# Conformal filling of a tapered trench: solution key

## Problem

A long through-silicon trench has a flat floor of width $b$ = 5 µm and two plane walls, each tilted outward from the vertical by $a$ = 1°. Its depth is assumed to be $H$ = 50 µm. Metal grows on the floor, on the walls and on the flat field around the mouth at a uniform speed, assumed to be $v$ = 2 nm/s. Results that depend on $H$ or $v$ belong to this model.

1. Find the time $t_*$ at which the flat floor disappears.
2. Find the height and the speed of the apex of the notch that remains, and decide whether the walls meet at all heights at once.

## Premises and conventions

**Geometry.** The cross-section is the same along the whole trench and is symmetric about its centre line. The origin lies at the centre of the original floor, $x$ is horizontal and $y$ points upward. The field lies at $y=H$. In formulas the angle is in radians, with $0<a<\pi/2$.

**Growth law.** Growth starts at $t=0$ and is conformal: at time $t$, a point of the initially open space is metal if its distance from the original surface is at most $vt$. A plane face therefore moves along its normal at speed $v$. At a concave corner two displaced faces end where they intersect. At a convex corner they are joined by a circular arc of radius $vt$.

**Depth.** The trench is deep enough for the floor to disappear below the plane $y=H$. Step 5 of the mended derivation writes this premise as an inequality and checks it.

## A wrong attempt

**The following attempt is wrong, and so is the time it reaches.**

*Line 1.* The original right wall passes through $(b/2,\,0)$, and its unit normal into the trench is $\mathbf n=(-\cos a,\ \sin a)$. Its equation is

$$x\cos a-y\sin a=\frac b2\cos a. \tag{1}$$

*Line 2.* A displacement by $vt\,\mathbf n$ lowers the left side by $vt(\cos^2a+\sin^2a)=vt$, so at time $t$ the wall obeys

$$x\cos a-y\sin a=\frac b2\cos a-vt. \tag{2}$$

*Line 3.* The left wall is the mirror image of the right wall. The horizontal gap between them at height $y$ is $2x$:

$$g(y,t)=b+2y\tan a-\frac{2vt}{\cos a}. \tag{3}$$

*Line 4 (wrong).* The floor lies at $y=0$, so its width is

$$w_{\mathrm W}(t)=g(0,t)=b-\frac{2vt}{\cos a}. \tag{4}$$

*Line 5 (wrong answer).* This width vanishes at

$$t_{\mathrm W}=\frac{b\cos a}{2v}, \tag{5}$$

which is 1249.8 s. A V-shaped notch then forms at $y=0$. Its apex is the point where $g=0$, and it rises according to

$$y_{\mathrm W}(t)=\frac{v}{\sin a}\,(t-t_{\mathrm W}). \tag{6}$$

## The symptom

**The apex is buried in metal.** The attempt places the apex at the origin at time $t_{\mathrm W}$. A point $(0,y)$ of the centre line is at distance $y$ from the original floor, so by the growth law every such point with $y\le vt_{\mathrm W}$ is already metal. The supposed apex therefore lies under 2.50 µm of deposit. An apex is a point of the free surface, so the answer contradicts the growth law.

**The limit of a flat surface fails.** A concave corner of the growing surface is equally far from the two original faces, so it travels along the bisector of the angle between them. As $a\to\pi/2$ the walls become a continuation of the floor and the bisector becomes vertical. The corners then move straight up, and the rate at which the floor narrows must tend to zero. Equation (4) gives instead the rate $2v/\cos a$, which diverges, and equation (5) gives $t_{\mathrm W}\to0$.

Two other checks leave the mistake hidden. Equation (5) has the dimension of a time. For $a\to0$ it also tends to $b/(2v)$, the time that two vertical walls need to cover half the floor width each.

## The faulty line

Lines 1 to 3 are correct, because they concern the walls and make no statement about the floor. **The fault is in Line 4**, which evaluates the gap at the height of the original floor. The floor is itself a growing face with normal $(0,1)$, and at time $t$ it lies at $y=vt$. It rises while its width shrinks.

The walls lean outward, so rising carries the floor into a wider part of the trench. By equation (3), the width that Line 4 omits is

$$g(vt,t)-g(0,t)=2vt\tan a. \tag{7}$$

This term vanishes at $a=0$, which is why the attempt passes the check with vertical walls.

## The mended derivation

### Step 1. Width of the rising floor

The right corner of the floor is the intersection of the line $y=vt$ with the wall (2). The floor width is twice the $x$ coordinate of this corner:

$$w(t)=g(vt,t)=b-\frac{2vt}{\cos a}+2vt\tan a=b-2vt\,\frac{1-\sin a}{\cos a}. \tag{8}$$

The advance of the walls removes width at the rate $2v/\cos a$, and the rise of the floor restores width at the rate $2v\tan a$. Since $\sin a<1$, the net effect is a narrowing at the constant rate $2v(1-\sin a)/\cos a$.

### Step 2. Disappearance of the floor

Setting $w(t_*)=0$ gives

$$\boxed{t_*=\frac{b\cos a}{2v\,(1-\sin a)}} \tag{9}$$

At this moment both corners reach the centre line, at the height

$$y_*=vt_*=\frac b2\,\frac{\cos a}{1-\sin a}=\frac b2\tan\!\left(\frac\pi4+\frac a2\right). \tag{10}$$

The bisector construction confirms the last form. On the open side, floor and wall enclose the angle $\pi/2+a$, so the corner travels along a line inclined to the floor by $\pi/4+a/2$. That line covers the horizontal distance $b/2$ while climbing by $(b/2)\tan(\pi/4+a/2)$.

For $a\to0$, equation (9) tends to $b/(2v)$. For $a\to\pi/2$, the narrowing rate tends to zero and $t_*$ grows without bound, which removes the second symptom.

### Step 3. Motion of the apex

After $t_*$ the two walls meet on the centre line and form a V-shaped notch of opening angle $2a$. Putting $x=0$ in equation (2) gives the height and the speed of its apex:

$$\boxed{y_{\mathrm A}(t)=\frac{vt-\tfrac b2\cos a}{\sin a}=y_*+\frac{v}{\sin a}\,(t-t_*),\qquad \frac{dy_{\mathrm A}}{dt}=\frac{v}{\sin a}} \tag{11}$$

The second form follows from equation (9), written as $\tfrac b2\cos a=vt_*(1-\sin a)$. It shows that $y_{\mathrm A}(t_*)=vt_*$. The notch is thus born on the surface of the risen floor, which removes the first symptom.

The height of the lowest surface point is continuous at $t_*$, while its speed jumps from $v$ to $v/\sin a$. The component of the apex velocity along either wall normal is $(v/\sin a)\sin a=v$. The faster rise of the apex is therefore a geometric effect, obtained with the same growth speed on every face.

### Step 4. Order in which the walls meet

With equation (11), the gap (3) becomes

$$g(y,t)=2\tan a\,\bigl[y-y_{\mathrm A}(t)\bigr]. \tag{12}$$

It is positive above the apex and widens upward. At a height between $y_*$ and $H$, the walls meet at the time

$$t_{\mathrm c}(y)=\frac{y\sin a+\tfrac b2\cos a}{v},\qquad \frac{dt_{\mathrm c}}{dy}=\frac{\sin a}{v}>0. \tag{13}$$

Each height closes later than every height below it, so **the walls do not meet simultaneously**. Their point of contact travels up the centre line and reaches the plane of the original field at

$$t_H=t_{\mathrm c}(H)=\frac{B\cos a}{2v},\qquad B=b+2H\tan a, \tag{14}$$

where $B$ is the original width of the mouth. The closing lasts $t_H-t_*=(H-y_*)\sin a/v$. This interval tends to zero as $a\to0$, so simultaneous impingement is recovered in the limit of vertical walls.

### Step 5. Range of validity

The depth premise reads $H>y_*$. It holds here, with $y_*$ = 2.54 µm and $H$ = 50 µm.

The mouth corner $(B/2,\,H)$ is convex. The straight part of the displaced wall therefore ends at $(B/2-vt\cos a,\ H+vt\sin a)$, where the circular arc begins. This end lies above $y=H$, so the floor meets straight walls throughout $0\le t\le t_*$. The end reaches the centre line at

$$t_1=\frac{B}{2v\cos a}. \tag{15}$$

Equation (11) thus holds for $t_*\le t\le t_1$. Since $t_H=t_1\cos^2a<t_1$, this range includes the whole rise of the apex to $y=H$.

Along the arc the half-gap is $B/2-\sqrt{(vt)^2-(y-H)^2}$, which increases with height. Together with equation (12), this shows that the open space widens upward all the way to the plated field. No cavity is enclosed at any time up to $t_1$.

## Size of the error

Dividing equation (5) by equation (9) gives

$$\frac{t_{\mathrm W}}{t_*}=1-\sin a,\qquad \frac{t_{\mathrm W}-t_*}{t_*}=-\sin a. \tag{16}$$

The relative error is independent of $b$, $v$ and $H$. For the taper of 1°, the wrong time is too short by **1.75 %**. The two solutions compare as follows.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Narrowing rate of the floor (nm/s) | 4.001 | 3.931 |
| Time at which the floor disappears (s) | 1249.8 | 1272.0 |
| Deposit thickness $vt$ at that time (µm) | 2.500 | 2.544 |
| Floor width at $t_{\mathrm W}$ (nm) | 0 | 87.3 |
| Height at which the notch forms (µm) | 0 | 2.544 |
| Apex speed (nm/s) | 115 | 115 |

**Time and thickness.** The attempt is early by $t_*\sin a$ = 22.2 s, which corresponds to 44.4 nm of deposit. If plating stopped at $t_{\mathrm W}$, equation (8) would leave a flat floor of width $w(t_{\mathrm W})=b\sin a$ = 87.3 nm. These two lengths do not depend on the assumed speed.

**Effect of the taper.** Expansion for small $a$ gives

$$t_*=\frac{b}{2v}\left(1+a+\frac{a^2}{2}+\dots\right),\qquad t_{\mathrm W}=\frac{b}{2v}\left(1-\frac{a^2}{2}+\dots\right). \tag{17}$$

The attempt loses the whole first-order term and gives the effect of the taper the wrong sign. Vertical walls would meet at $b/(2v)$ = 1250.0 s. The taper delays the loss of the floor by 22.0 s, whereas the attempt predicts an advance of 0.190 s.

**Height of the lowest surface point.** The attempt keeps this point at $y=0$ until $t_{\mathrm W}$ and then follows equation (6). It places the point too low by

$$\Delta(t)=\begin{cases}vt, & 0\le t\le t_{\mathrm W},\\[4pt] v\,\dfrac{1-\sin a}{\sin a}\,(t_*-t), & t_{\mathrm W}\le t\le t_*,\\[4pt] 0, & t_*\le t\le t_1.\end{cases} \tag{18}$$

The error peaks at $t_{\mathrm W}$, where it equals 2.50 µm. It vanishes from $t_*$ to $t_1$, because equations (6) and (11) describe the same intersection of the two walls and the floor no longer belongs to the surface. A correct apex speed or a correct $t_H$ therefore does not establish that $t_*$ was found correctly.

The height of the lowest surface point is plotted against time for both solutions, around the loss of the floor, with $b$ = 5 µm, $a$ = 1° and $v$ = 2 nm/s. In the mended result the point rises slowly with the floor until $t_*$ and then at 115 nm/s as the apex, whereas the attempt starts the same steep line from $y=0$ at $t_{\mathrm W}$. The vertical distance between the curves is $\Delta(t)$, which falls from 2.50 µm at $t_{\mathrm W}$ to zero at $t_*$, where the curves merge.

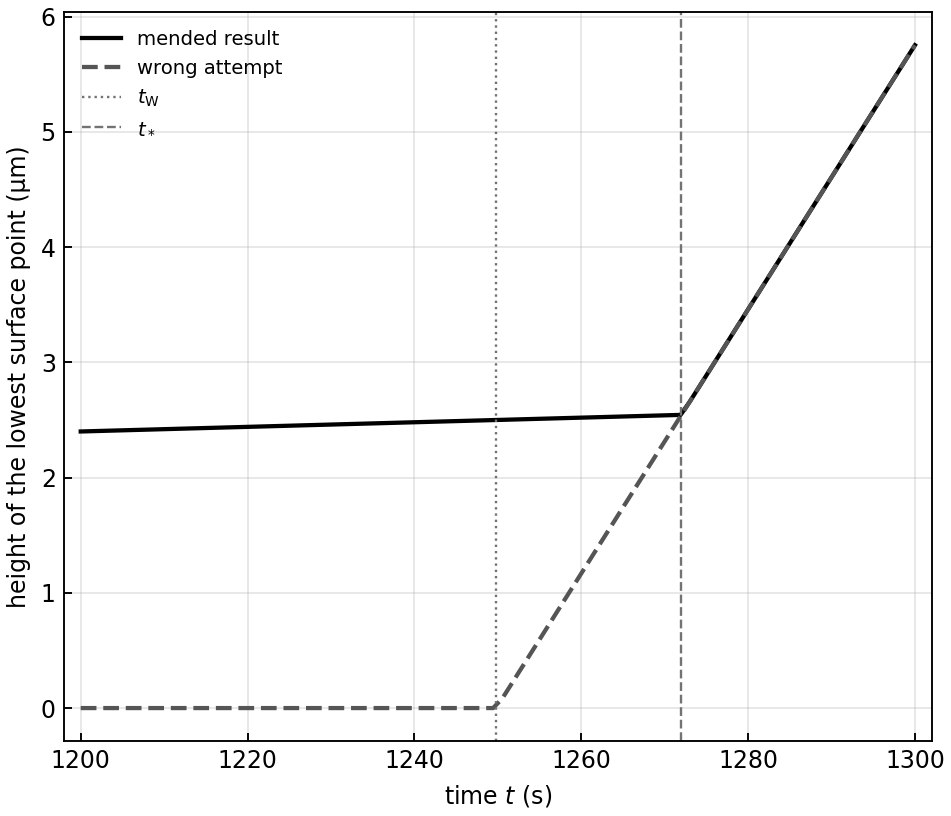

## Answer

1. The floor disappears at $t_*=b\cos a/[2v(1-\sin a)]$ = 1272.0 s, at a height of 2.54 µm above the original floor.
2. The apex then follows $y_{\mathrm A}=y_*+v(t-t_*)/\sin a$. It rises at 115 nm/s, which is 57.3 times the growth speed, and reaches the plane of the original field at $t_H$ = 1686.1 s. The walls meet progressively from the bottom upward, over an interval of 414 s.